# Response of the MgO-templated share in CoFeB under an early-nucleating Ru cap

## Question (16 points)

An amorphous CoFeB film of thickness $d$ lies between MgO and a crystalline Ru cap. During an isothermal anneal, one planar crystallization front starts at each face. The front from MgO starts at time $a_M$ and moves at speed $v_M$; the front from Ru starts at time $a_C$ and moves at speed $v_C$. Times count from the start of the anneal, and heights $z$ count from the MgO face towards the cap.

The model rests on these premises:

- the speeds are constant, and no crystals form inside the film;
- each front carries the orientation of the face where it started, and the fronts stop where they meet;
- the film keeps its thickness, and the anneal lasts until the film is fully crystalline.

The reference case has $d$ = 2 nm and an anneal temperature of 573 K. The kinetic values are assumed: $v_M$ = 0.03 nm/s, $v_C$ = 0.02 nm/s, $a_M$ = 40 s and $a_C$ = 10 s. The Ru side thus nucleates first. All results below belong to this model stack.

**Part 1 (4 points).** Derive the share $f$ of the film thickness that is templated by MgO, and evaluate it for the reference case.

**Part 2 (12 points).** Predict the sign of the change in $f$ by reasoning, then calculate its size, for each of these changes made separately to the reference case:

- (a) The film is 3 nm thick.
- (b) Nucleation at Ru is delayed by 15 s.
- (c) The speed of the Ru front is doubled.
- (d) Both speeds are doubled, with both start times kept.
- (e) The anneal temperature is 623 K. Both start times scale as $\exp(E_n/k_BT)$ and both speeds as $\exp(-E_g/k_BT)$, with assumed barriers $E_n$ = 2.0 eV and $E_g$ = 1.5 eV.
- (f) Nucleation at MgO occurs at 130 s.

## Solution to Part 1

Once both fronts have started, and until they meet, their heights are

$$z_M=v_M(t-a_M),\qquad z_C=d-v_C(t-a_C).$$

Setting $z_M=z_C$ gives the meeting time

$$t^*=\frac{d+v_Ma_M+v_Ca_C}{v_M+v_C}.$$

Inserting it into $z_M$ gives the meeting height

$$h=\frac{v_M\,[\,d+v_C(a_C-a_M)\,]}{v_M+v_C},\qquad 0<h<d.$$

Define the lead of the Ru side, $\tau=a_M-a_C$, the thickness it consumes during that lead, $\lambda=v_C\tau$, and the speed fraction $r=v_M/(v_M+v_C)$. Then

$$f=\frac{h}{d}=r\left(1-\frac{\lambda}{d}\right).$$

This form has a direct reading. When the MgO front starts, the Ru front has already taken $\lambda$. The two fronts divide the remaining thickness $d-\lambda$ in the ratio of their speeds.

For $\tau\ge 0$, the condition $h<d$ holds because $h\le rd<d$. The condition $h>0$ requires $\lambda<d$. If $\lambda\ge d$, the Ru front crosses the film before or just as the MgO front starts, and $f=0$.

In the reference case, $\lambda$ = 0.600 nm and $r$ = 0.600. Hence $h$ = 0.840 nm and $f$ = 0.420.

*Points: 2 for the meeting height, 1 for its condition, 1 for the value.*

## Solution to Part 2

Each change earns 1 point for the sign with its argument and 1 point for the size. A prime marks a changed value, and $\Delta f=f'-f$.

### (a) Thicker film

**Reasoning.** Neither $\lambda$ nor $r$ depends on $d$. The same early loss is a smaller fraction of a thicker film, so $f$ rises.

**Calculation.**

$$\Delta f=r\lambda\left(\frac1d-\frac1{d'}\right)$$

This gives $\Delta f$ = 0.060 and $f'$ = 0.480.

### (b) Later nucleation at Ru

**Reasoning.** A delay $\delta$ shortens the lead to $\tau-\delta$. Here the lead is halved, so $\lambda$ is halved too. The MgO front finds more amorphous film when it starts, and $f$ rises.

**Calculation.**

$$\Delta f=\frac{r\,v_C\,\delta}{d}$$

This gives $\Delta f$ = 0.090 and $f'$ = 0.510.

### (c) Faster Ru front

**Reasoning.** The Ru front gains twice. It takes more film during its lead, and it then takes a larger part of what remains. Both effects lower $f$.

**Calculation.**

$$f'=\frac{v_M}{v_M+2v_C}\left(1-\frac{2v_C\tau}{d}\right)$$

The larger early loss alone, at the old $r$, would bring the share to 0.240. The smaller speed fraction, $r'$ = 0.429, brings it down further to $f'$ = 0.171. The change is $\Delta f$ = -0.249, so less than half of the reference share is left.

### (d) Both fronts faster, start times kept

**Reasoning.** The speed ratio is unchanged, so the remaining film is divided as before. The lead in time is also unchanged, but the Ru front now covers twice the distance in it. Hence $f$ falls, although the MgO front is faster.

**Calculation.** With $\lambda'=2\lambda$,

$$\Delta f=-\frac{r\lambda}{d}.$$

This gives $\Delta f$ = -0.180 and $f'$ = 0.240.

### (e) Hotter anneal

**Reasoning.** Heating raises both speeds by one factor and shortens both start times, and thus the lead, by another. Since $E_n>E_g$, the lead shrinks by a larger factor than the speeds grow. The distance $\lambda=v_C\tau$ therefore falls, while $r$ stays the same, and $f$ rises.

**Calculation.** The early loss becomes $\lambda'=g\lambda$ with

$$g=\exp\left[\frac{E_n-E_g}{k_B}\left(\frac1{T'}-\frac1T\right)\right],\qquad \Delta f=\frac{r\lambda(1-g)}{d}.$$

The speeds grow by a factor of 11.5, the lead is multiplied by 0.0387, and their product is $g$ = 0.444. This gives $\Delta f$ = 0.100 and $f'$ = 0.520.

### (f) Late nucleation at MgO

**Reasoning.** A later start at MgO lengthens the lead of the Ru side, so $f$ falls. It reaches zero once the Ru front has time to cross the whole film.

**Calculation.** The Ru front reaches MgO at

$$a_C+\frac{d}{v_C},$$

which is 110 s. The MgO front would start after this time, so it finds no amorphous film. Hence $f'=0$ and $\Delta f$ = -0.420.

Inserting the new start time into $r(1-\lambda/d)$ would give -0.120. This negative number is not a share: it shows that the condition $\lambda<d$ is violated.

The delay of MgO nucleation in (f) is extended here to a range of start times $a_M$, with $d$ = 2 nm and $a_C$ = 10 s held fixed, for the reference speeds and for the doubled speeds of (c) and (d). Each share falls linearly with $a_M$ and stays at zero once the Ru front has had time to cross the film. Doubling $v_C$ brings this point forward to 60 s, whether or not $v_M$ is doubled too.

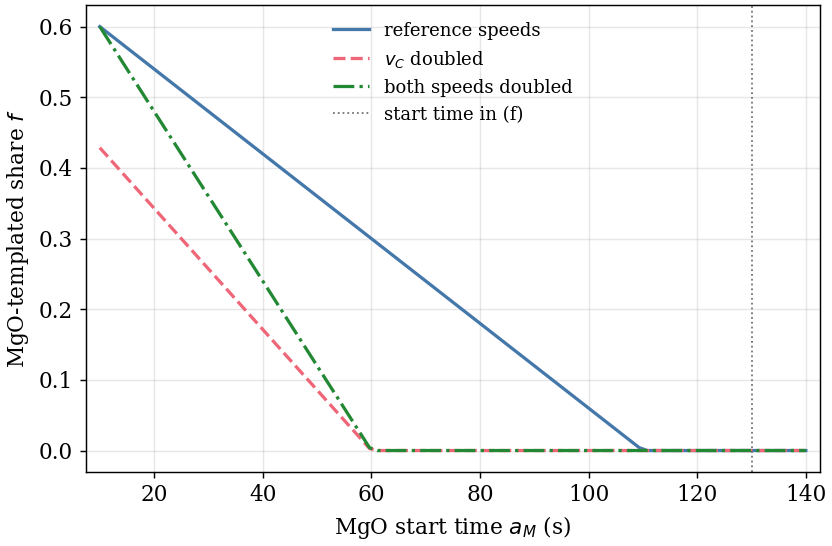

## Summary of results

| Change | $\lambda'$ (nm) | $r'$ | $f'$ | $\Delta f$ |
|---|---:|---:|---:|---:|
| (a) thicker film | 0.600 | 0.600 | 0.480 | 0.060 |
| (b) later Ru nucleation | 0.300 | 0.600 | 0.510 | 0.090 |
| (c) faster Ru front | 1.200 | 0.429 | 0.171 | -0.249 |
| (d) both fronts faster | 1.200 | 0.600 | 0.240 | -0.180 |
| (e) hotter anneal | 0.266 | 0.600 | 0.520 | 0.100 |
| (f) late MgO nucleation | 2.400 | 0.600 | 0 | -0.420 |

In (a), (b) and (e) the Ru side keeps a positive lead and $r$ is unchanged, so $f'$ stays below $r$. Changes (d) and (e) both speed up the two fronts by a common factor, yet they move $f$ in opposite directions. At fixed $r$ and $d$, the sign follows from the product $v_C\tau$, which grows in (d) and shrinks in (e).